# Free edges and the size limit for uniform switching

**Where the assumption enters.** I model the free layer of an 80 nm CoFeB/MgO junction as a thin disk of radius $R$, magnetised along $+z$ and uniform through its thickness $t$. The current is uniform, no field is applied, there is no field-like torque, and demagnetisation is local, so it is contained in $K=\mu_0M_sH_k/2$. With $\psi=m_x+im_y$ small, the energy is

$$E=t\int\left(A|\nabla\psi|^2+K|\psi|^2\right)d^2r+t\oint\sigma|\psi|^2\,ds .$$

The last term is the one I want to examine: $\sigma$ is an anisotropy energy per area of side wall, and negative $\sigma$ favours in-plane magnetisation there. Varying $E$ gives the bulk operator $K-A\nabla^2$ and the edge condition

$$A\,\partial_r\psi+\sigma\psi=0\quad\text{at } r=R .$$

Free edges mean $\sigma=0$.

For a mode with $-\nabla^2\psi=(x^2/R^2)\psi$, I write the damping-like torque as $a\,\mathbf m\times(\mathbf m\times\hat z)$, with $a>0$ proportional to the current. The linearised Landau–Lifshitz–Gilbert equation is then

$$(1-i_c\alpha)\dot\psi=(a+i_c\Omega)\psi,\qquad \Omega=\frac{2\gamma}{M_s}\left(K+\frac{Ax^2}{R^2}\right),$$

where $i_c$ is the imaginary unit, $\gamma>0$ and $\alpha$ is the Gilbert damping. The growth rate is $(a-\alpha\Omega)/(1+\alpha^2)$, so each mode becomes unstable at $a=\alpha\Omega$.

I define the overdrive $i=I/I_{c0}$ with $I_{c0}$ the threshold of the lowest mode *of the same disk*. Let $x_0$ belong to that mode and $x_1$ to the pair with angular dependence $e^{\pm i_c\varphi}$. The pair is unstable when

$$1+\frac{Ax_1^2}{KR^2}<i\left(1+\frac{Ax_0^2}{KR^2}\right).\tag{1}$$

With free edges $x_0=0$, and $x_1=q$ is the first positive zero of $J_1'$, $q=$ 1.8412. The next non-uniform modes have $x=$ 3.05 (two angular periods) and 3.83 (radial), so the pair is the first. The limit is

$$D_0=2q\sqrt{\frac{A}{K(i-1)}},$$

with $2q=$ 3.68.

**Dropping it.** Set $\beta=\sigma R/A$ and keep first order in $\beta$. The lowest mode $J_0(x_0r/R)$ must satisfy $x_0J_1(x_0)=\beta J_0(x_0)$, which for small $x_0$ gives $x_0^2=2\beta$. A negative value means that the profile is a modified Bessel function, larger at the rim than at the centre.

For the pair the condition is $xJ_1'(x)+\beta J_1(x)=0$. Bessel's equation gives $(xJ_1')'=-(x-1/x)J_1$, so expanding about $q$ yields

$$x_1^2=q^2+2\beta c,\qquad c=\frac{q^2}{q^2-1},$$

with $c=$ 1.42. The edge shifts the pair more than the lowest mode, because $c>1$. But in (1) the shift of the lowest mode is multiplied by $i$. At the limit,

$$\frac{K(i-1)R^2}{A}=q^2+2\beta(c-i).$$

Since $\beta$ itself contains $R$, I evaluate it at $R=D_0/2$ in the correction. The exchange stiffness then cancels:

$$\boxed{D_c=D_0-\frac{2\sigma}{K}\,\frac{i-c}{i-1}}$$

The correction changes sign at $i=c$. Above that overdrive, an edge with $\sigma<0$ raises the size limit; below it, the same edge lowers the limit.

**Size in the setting.** I take these assumed parameters for the model disk: $A=$ 1.5 × 10⁻¹¹ J/m, $M_s=$ 1.1 × 10⁶ A/m, $\mu_0H_k=$ 0.3 T and $\sigma=$ -1.5 × 10⁻⁴ J/m². They give $K=$ 1.65 × 10⁵ J/m³. At $i=$ 2:

| Quantity | Value (nm) |
|---|---|
| Free-edge limit $D_0$ | 35.1 |
| First-order correction | 1.06 |
| Corrected limit $D_c$ | 36.2 |
| Limit from (1) with the full edge conditions | 36.3 |

The first-order correction is 3.0 % of $D_0$. The 80 nm disk stays above the limit, so in this model its first non-uniform pair is unstable at twice the critical current, with or without the edge term.

For this fixed disk I can also ask how far the pair's threshold moves. With free edges it is $i_1=1+4Aq^2/(KD^2)=$ 1.193. Expanding the ratio of the two thresholds in (1) gives

$$\Delta i_1=\frac{4\sigma}{KD}(c-i_1),$$

which is −0.0103. Solving both edge conditions numerically gives a shift of −0.00968. The threshold falls, because $i_1<c$ and $\sigma<0$.

Overdrive $i$ is varied in the plot of the first-order size correction $D_c-D_0$, with $K=$ 1.65 × 10⁵ J/m³ and $\sigma=$ -1.5 × 10⁻⁴ J/m² held fixed. The curve crosses zero at $i=c=$ 1.42: to the left of the crossing this edge lowers the size limit, and to the right it raises it.

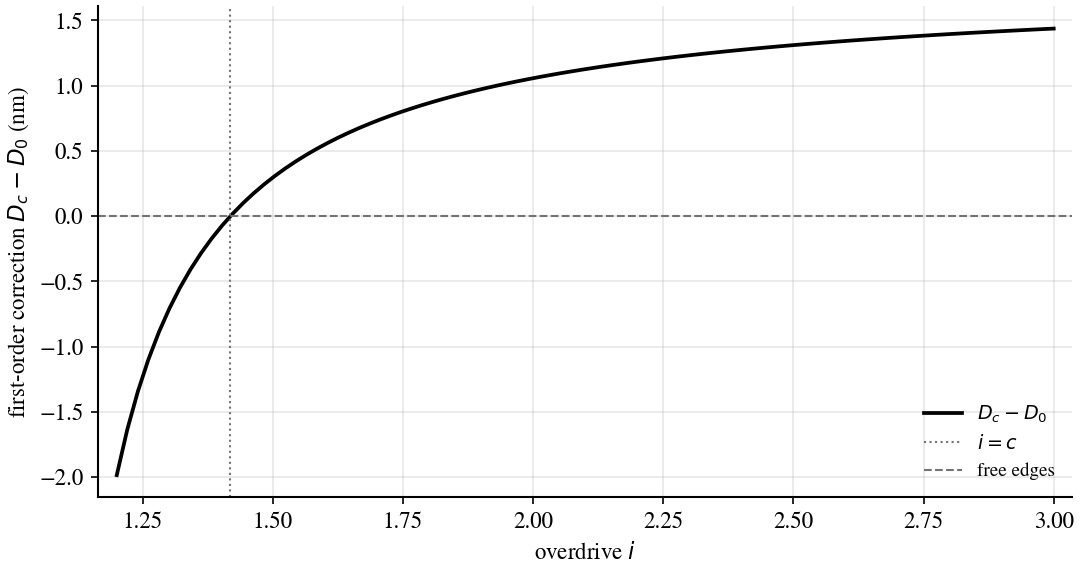

**A point about the reference current.** If I instead normalise by the free-edge $I_{c0}$, the factor multiplying $i$ in (1) becomes 1. The correction to the diameter is then $2\sigma c/[K(i-1)]$, or −2.58 nm here: the opposite sign for the same edge. So I have to fix which critical current defines "twice critical" before I quote an edge correction.